# Worst-case and random-data dipolar crosstalk in a square array

## The question and the conventions

A square array of memory cells has pitch $p$. Each free layer is replaced by a point moment at the cell centre, with magnitude $m$ and direction $+\hat z$ or $-\hat z$, where $\hat z$ is the film normal. The stored bit of a cell is the sign $s=\pm1$ of its moment. The target cell sits at the origin, the others at $(a,b)\,p$ with integers $a,b$ not both zero. The array extends without limit in both directions.

The data-dependent field is the field $H$ at the origin produced by the free layers of all the other cells. SI units are used, so the corresponding flux density is $\mu_0H$.

The claim to be derived twice is this. With

$$h_0=\frac{m}{4\pi p^3},$$

the greatest magnitude of the field over all data patterns is 9.034 $h_0$. For independent bits that are $+1$ or $-1$ with equal probability, its rms value is 2.158 $h_0$.

### The field of one neighbour

**Predict:** a neighbour points up. Does its field at the target point up or down?

The magnetic scalar potential of a moment $m\hat z$ is $\phi=mz/(4\pi r^3)$, and $H=-\nabla\phi$. In the plane $z=0$ the derivative acts on the factor $z$ alone, which gives

$$H_z=-\frac{m}{4\pi r^3}.$$

The field points down. The in-plane components vanish, because they are proportional to $z$. Adding all neighbours,

$$H_z=-h_0\,g,\qquad g=\sum_{(a,b)\neq(0,0)} s_{ab}\,w_{ab},\qquad w_{ab}=\frac{1}{(a^2+b^2)^{3/2}} .$$

### Does the sum converge?

**Predict:** how many cells lie on the square ring $\max(|a|,|b|)=n$, and how close can they be?

There are $8n$ cells, each at a distance of at least $n$ pitches. The ring therefore contributes at most $8n/n^3=8/n^2$ to $|g|$, whatever the data. All rings beyond the $N$th together contribute less than $8/N$, since $\sum_{n>N}n^{-2}<1/N$. The sum converges absolutely, and the bound is the same for every data pattern. Both the maximum and the rms value of a finite block therefore tend to those of the infinite array as the block grows.

Both routes meet sums of one family,

$$L(s)=\sum_{(a,b)\neq(0,0)}\frac{1}{(a^2+b^2)^{s}},\qquad s>1 .$$

Here $s$ without indexes is an exponent; a bit carries indexes.

## Route 1: factorise the lattice sites

### Step 1: from data to sums

**Predict:** which data pattern makes $|g|$ largest?

The triangle inequality gives

$$|g|\le\sum w_{ab}=L(3/2).$$

All weights are positive, so equality holds when all bits agree. The two uniform patterns, all up and all down, reach the bound with opposite fields.

For random data, square $g$ and average:

$$\langle g^2\rangle=\sum_{i,j}w_iw_j\langle s_is_j\rangle ,$$

where $i$ and $j$ each label a cell. Independent bits of zero mean have $\langle s_is_j\rangle=0$ for $i\ne j$, while $s_i^2=1$. Hence

$$\langle g^2\rangle=\sum w_{ab}^2=L(3).$$

The mean of $g$ is zero, so the rms value $\sqrt{L(3)}$ is also the standard deviation.

### Step 2: turn each site into a number

In this route $\mathrm i$ denotes the imaginary unit. Assign to the site $(a,b)$ the Gaussian integer $\zeta_{ab}=a+\mathrm i b$. Its norm $N=a^2+b^2$ is the squared distance in units of the pitch, and the norm of a product is the product of the norms.

**Predict:** ordinary integers factor into primes, which turns $\sum n^{-s}$ into a product. What is the corresponding statement for the sites?

Gaussian integers have unique factorisation. Every nonzero one is a unit, chosen from $1,-1,\mathrm i,-\mathrm i$, times a product of powers of Gaussian primes, where one representative is kept from each set of primes that differ by a unit factor. Since the sum converges absolutely for $s>1$, it can be rearranged as

$$L(s)=4\prod_{\pi_G}\left(1+N_G^{-s}+N_G^{-2s}+\dots\right)=4\prod_{\pi_G}\frac{1}{1-N_G^{-s}},$$

where $N_G$ is the norm of the Gaussian prime $\pi_G$. The factor 4 counts the units.

### Step 3: sort the Gaussian primes

The classification theorem for Gaussian primes gives three cases, one for each kind of ordinary prime $q$:

- $q=2$ supplies one Gaussian prime, $1+\mathrm i$, of norm 2.
- $q\equiv1$ modulo 4 supplies two, each of norm $q$.
- $q\equiv3$ modulo 4 supplies one, $q$ itself, of norm $q^2$.

**Predict:** how can the third factor be split so that all three cases look alike?

Use $1-q^{-2s}=(1-q^{-s})(1+q^{-s})$. Define $\chi(n)=0$ for even $n$, $+1$ for $n\equiv1$ and $-1$ for $n\equiv3$ modulo 4. Then every ordinary prime contributes

$$\frac{1}{1-q^{-s}}\cdot\frac{1}{1-\chi(q)q^{-s}} .$$

The first factors multiply to the Riemann zeta function $\zeta(s)$. Because $\chi(nn')=\chi(n)\chi(n')$, the second factors multiply to

$$\beta(s)=\sum_{n=1}^{\infty}\frac{\chi(n)}{n^s}=\sum_{k=0}^{\infty}\frac{(-1)^k}{(2k+1)^s}.$$

Therefore

$$L(s)=4\,\zeta(s)\,\beta(s).$$

### Step 4: evaluate

Insert $(2k+1)^{-s}=\Gamma(s)^{-1}\int_0^\infty x^{s-1}e^{-(2k+1)x}\,dx$ into $\beta(s)$. The partial sums of the alternating geometric series are bounded by $e^{-x}$, so dominated convergence permits summing under the integral:

$$\beta(s)=\frac{1}{2\,\Gamma(s)}\int_0^\infty\frac{x^{s-1}}{\cosh x}\,dx .$$

For $s=3/2$ the integral gives $\beta(3/2)$ = 0.86450, and so

$$L(3/2)=4\,\zeta(3/2)\,\beta(3/2),$$

which equals 9.03362.

**Predict:** for $s=3$ the integrand contains $x^2$. Which known integral produces it by differentiation?

Start from

$$\int_0^\infty\frac{\cos(tx)}{\cosh x}\,dx=\frac{\pi}{2}\,\frac{1}{\cosh(\pi t/2)} .$$

Two derivatives at $t=0$ give $-\int_0^\infty x^2/\cosh x\,dx$ on the left and $-\pi^3/8$ on the right. With $\Gamma(3)=2$ this yields $\beta(3)=\pi^3/32$ and

$$L(3)=\frac{\pi^3}{8}\,\zeta(3),$$

which equals 4.65891. Its square root is 2.15845. Both coefficients of the claim are now established.

## Route 2: build the array cell by cell and sum it by rows

### Step 1: add one cell

Begin with an empty plane around the target and add neighbours one at a time. Suppose the cells already present give the value $g$, and the next cell has weight $w>0$.

**Predict:** the new bit can be set to either sign. What is the larger of $|g+w|$ and $|g-w|$?

It is $|g|+w$, obtained when the new contribution has the sign of $g$. The maximum over all patterns therefore grows by exactly $w$ at each step.

For a random new bit, average over its two equally likely states while the earlier bits are held fixed:

$$\tfrac12\left[(g+w)^2+(g-w)^2\right]=g^2+w^2 .$$

The mean square therefore grows by $w^2$ at each step. Starting from zero and letting the block grow, the maximum tends to $\sum w=L(3/2)$ and the mean square to $\sum w^2=L(3)$.

### Step 2: separate the rows

The row through the target, $b=0$, contributes $2\sum_{a\ge1}a^{-2s}=2\zeta(2s)$. Rows $b$ and $-b$ contribute equally, so

$$L(s)=2\zeta(2s)+2\sum_{b=1}^{\infty}\ \sum_{a=-\infty}^{\infty}\frac{1}{(a^2+b^2)^s}.$$

**Predict:** seen from a distance, a row resembles a continuous line. Which theorem gives the line together with all corrections for its discreteness?

It is the Poisson summation formula. It replaces the sum over $a$ by a sum over integers $k$ of the Fourier transform

$$F_s(k;b)=\int_{-\infty}^{\infty}\frac{\cos(2\pi kx)}{(x^2+b^2)^s}\,dx .$$

For $b>0$ the function is smooth and integrable, and its transform decays exponentially in $|k|$, as the next step shows. These properties justify the formula. The term $k=0$ is the continuous line.

### Step 3: compute the transform

Write

$$\frac{1}{(x^2+b^2)^s}=\frac{1}{\Gamma(s)}\int_0^\infty t^{s-1}e^{-t(x^2+b^2)}\,dt .$$

The transform of the Gaussian $e^{-tx^2}$ is $\sqrt{\pi/t}\;e^{-\pi^2k^2/t}$. Hence

$$F_s(k;b)=\frac{\sqrt\pi}{\Gamma(s)}\int_0^\infty t^{s-3/2}\,e^{-tb^2-\pi^2k^2/t}\,dt .$$

For $k=0$ this is a gamma integral:

$$F_s(0;b)=\frac{\sqrt\pi\,\Gamma(s-1/2)}{\Gamma(s)}\,b^{1-2s}.$$

For $k\neq0$ substitute $t=(\pi|k|/b)\,u$. The exponent becomes $-\pi|k|b\,(u+1/u)$, and the integral representation

$$K_\nu(y)=\tfrac12\int_0^\infty u^{\nu-1}e^{-(y/2)(u+1/u)}\,du$$

of the modified Bessel function gives, with $\nu=s-1/2$,

$$F_s(k;b)=\frac{2\sqrt\pi}{\Gamma(s)}\left(\frac{\pi|k|}{b}\right)^{\nu}K_\nu(2\pi|k|b).$$

### Step 4: the worst-case sum

Set $s=3/2$, so that $\nu=1$ and $\Gamma(3/2)=\sqrt\pi/2$.

**Predict:** what power of $b$ does the continuous-line term carry?

It is $F_{3/2}(0;b)=2/b^2$. The other terms are $F_{3/2}(k;b)=(4\pi|k|/b)\,K_1(2\pi|k|b)$. Counting both signs of $k$ and both signs of $b$,

$$L(3/2)=2\zeta(3)+4\zeta(2)+16\pi\sum_{b=1}^{\infty}\sum_{k=1}^{\infty}\frac{k}{b}\,K_1(2\pi kb).$$

The first two terms give 8.98385. The double sum, evaluated with $k$ and $b$ up to 6, adds 0.04977, which is less than one hundredth of the first part. The total is 9.03362.

### Step 5: the random-data sum

Set $s=3$, so that $\nu=5/2$ and $\Gamma(3)=2$. The line term is $F_3(0;b)=3\pi/(8b^5)$. The Bessel function is elementary here:

$$K_{5/2}(y)=\sqrt{\frac{\pi}{2y}}\;e^{-y}\left(1+\frac3y+\frac3{y^2}\right).$$

With $y=2\pi|k|b$ the transform becomes

$$F_3(k;b)=\frac{\pi}{8b^5}\,e^{-y}\,(y^2+3y+3).$$

**Predict:** what does this expression give when $y\to0$?

It gives $3\pi/(8b^5)$, the line term, as it must. Summing as before,

$$L(3)=2\zeta(6)+\frac{3\pi}{4}\zeta(5)+\frac{\pi}{2}\sum_{b=1}^{\infty}\sum_{k=1}^{\infty}\frac{e^{-2\pi kb}}{b^5}\left(4\pi^2k^2b^2+6\pi kb+3\right).$$

The first two terms give 4.47789. The double sum, again with $k$ and $b$ up to 6, adds 0.1810. The total is 4.65891, with square root 2.15845. Route 2 has reached the same two coefficients without any factorisation of integers.

## Numbers for a Co/Pt cell model

Take Co/Pt multilayer cells of diameter $D$ = 40 nm at pitch $p$ = 120 nm. The model assumes a magnetisation $M$ = 8 × 10⁵ A/m, averaged over an assumed free-layer thickness $t_F$ = 2 nm. The moment is

$$m=\frac{\pi}{4}D^2t_F M,$$

which equals 2.01 × 10⁻¹⁸ A m². The field scale $h_0$ is 92.6 A/m.

| Quantity | Coefficient of $h_0$ | Model field (A/m) |
|---|---|---|
| Greatest magnitude | 9.034 | 836 |
| Rms, random data | 2.158 | 200 |

The worst case is 4.19 times the rms value.

**Predict:** do the four nearest neighbours matter more for the worst case or for the random-data variance?

Each has weight 1. They supply a fraction 0.443 of the worst-case field, less than half, and a fraction 0.859 of the variance, more than half. Squaring the weights favours the near cells.

**Predict:** at fixed $m$, what happens to both fields when the pitch is doubled?

Both are proportional to $p^{-3}$, so both fall by a factor of 8. Their ratio is unchanged.

## What each route assumes

**Both routes** assume equal point moments, fixed along $\pm\hat z$, on an unbounded square lattice, and a target at a lattice site. The worst-case result needs no probabilities. For a target surrounded by $N$ complete square rings, the ring bound shows that the worst-case coefficient falls short of the infinite-array value by less than $8/N$.

**Route 1** uses, for the rms value, the averages $\langle s_is_j\rangle=0$ for different cells. Pairwise uncorrelated bits of zero mean therefore suffice. Its evaluation uses unique factorisation of Gaussian integers and the classification of their primes, which ties it to equal pitches along two perpendicular axes.

**Route 2** averages each new bit with equal weights for every fixed pattern of earlier bits, so it uses full independence and equal probabilities. Its evaluation uses Poisson summation along equally spaced rows. If the row spacing is $\lambda p$ while the pitch within a row stays $p$, replacing $b$ by $\lambda b$ in $F_s(k;b)$ gives the corresponding sums for a rectangular array.

**A last prediction:** suppose the bits are independent but biased, with mean $\langle s_i\rangle=\mu$. What replaces $L(3)$?

Now $\langle s_is_j\rangle=\mu^2$ for different cells, while $s_i^2=1$ still holds. Thus

$$\langle g^2\rangle=\mu^2L(3/2)^2+(1-\mu^2)\,L(3).$$

At $\mu=0$ this is the random-data result, and at $\mu=\pm1$ it is the square of the worst case.

The rms field of independent biased bits is compared with the greatest magnitude over all data patterns, both in units of $h_0$, as the mean bit $\mu$ varies at fixed moment and pitch. The rms value is lowest for unbiased bits, at 2.158, and rises with bias of either sign until it meets the worst case of 9.034 at $\mu=\pm1$.

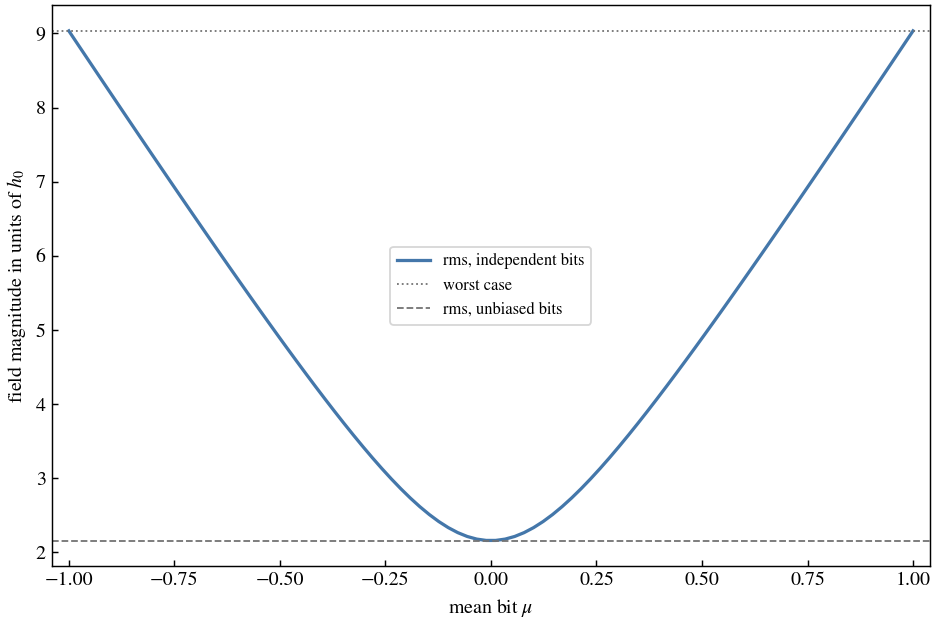

